# Reading a resistivity plot by its decades

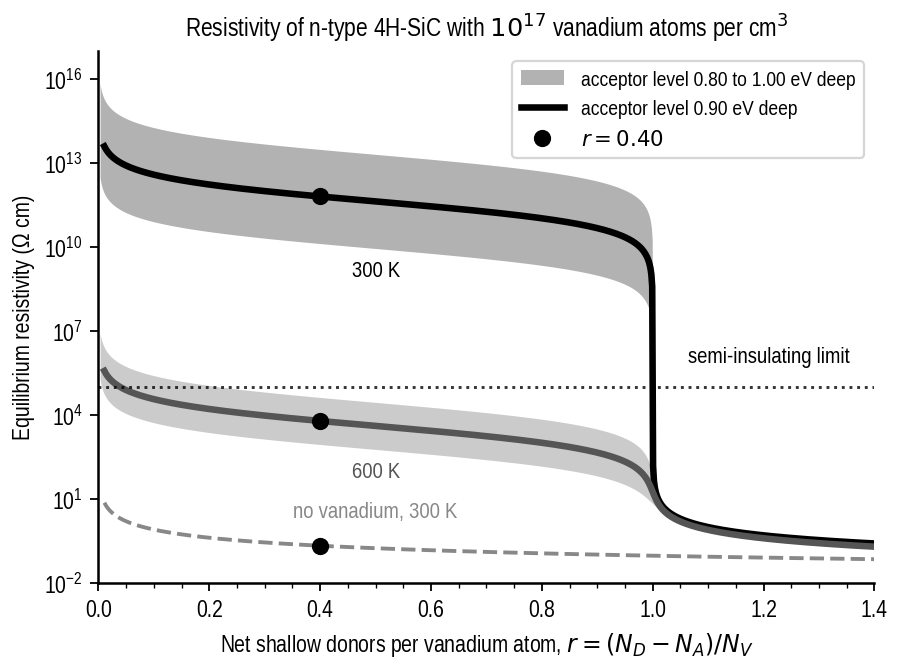

The curves come from an equilibrium charge-balance model of 4H-SiC, with rough typical values for the vanadium levels. Vanadium traps electrons from shallow donors, and $r$ is the number of net donor electrons per vanadium atom. On the logarithmic axis, equal heights are equal factors, so effects can be ranked with a ruler.

## Left of the cliff: measure heights

Between $r=0.2$ and $0.8$, compare three heights:

- **Filling:** follow the upper black curve across this range. It falls by little more than one decade.
- **Level depth:** the band around it, 0.2 eV of uncertainty, is over three decades tall.
- **Temperature:** count the decades between the dots at 300 K and 600 K. This is the largest of the three.

That last count gives an energy. For thermally freed electrons, each decade between these two temperatures is worth

$$\frac{\ln 10}{1/kT_{300}-1/kT_{600}}\approx0.12\ \text{eV}.$$

Multiply by your count, then subtract 0.05 eV, because the density of available band states grows as $T^{3/2}$. You arrive at the acceptor depth given in the legend for the solid line.

The band heights obey the same exponential: a depth error $\Delta E$ spans $\Delta E/(kT\ln10)$ decades. Doubling $T$ therefore halves the band.

## Right of the cliff: rank again

Past $r=1$ the vanadium is full, and surplus electrons stay with the shallow donors or go free. Both bands close up: the level's depth has stopped mattering. The number of active vanadium atoms now decides, and a crystal with uneven doping can lie on both sides of the cliff at once.

The two solid curves also nearly merge, but their order there is not secure. The model holds mobility fixed. If it fell as $T^{-2}$, the 600 K resistivity would rise fourfold. On the left, that is a small correction to the gap you counted; at $r=1.4$, it would put the 600 K curve on top.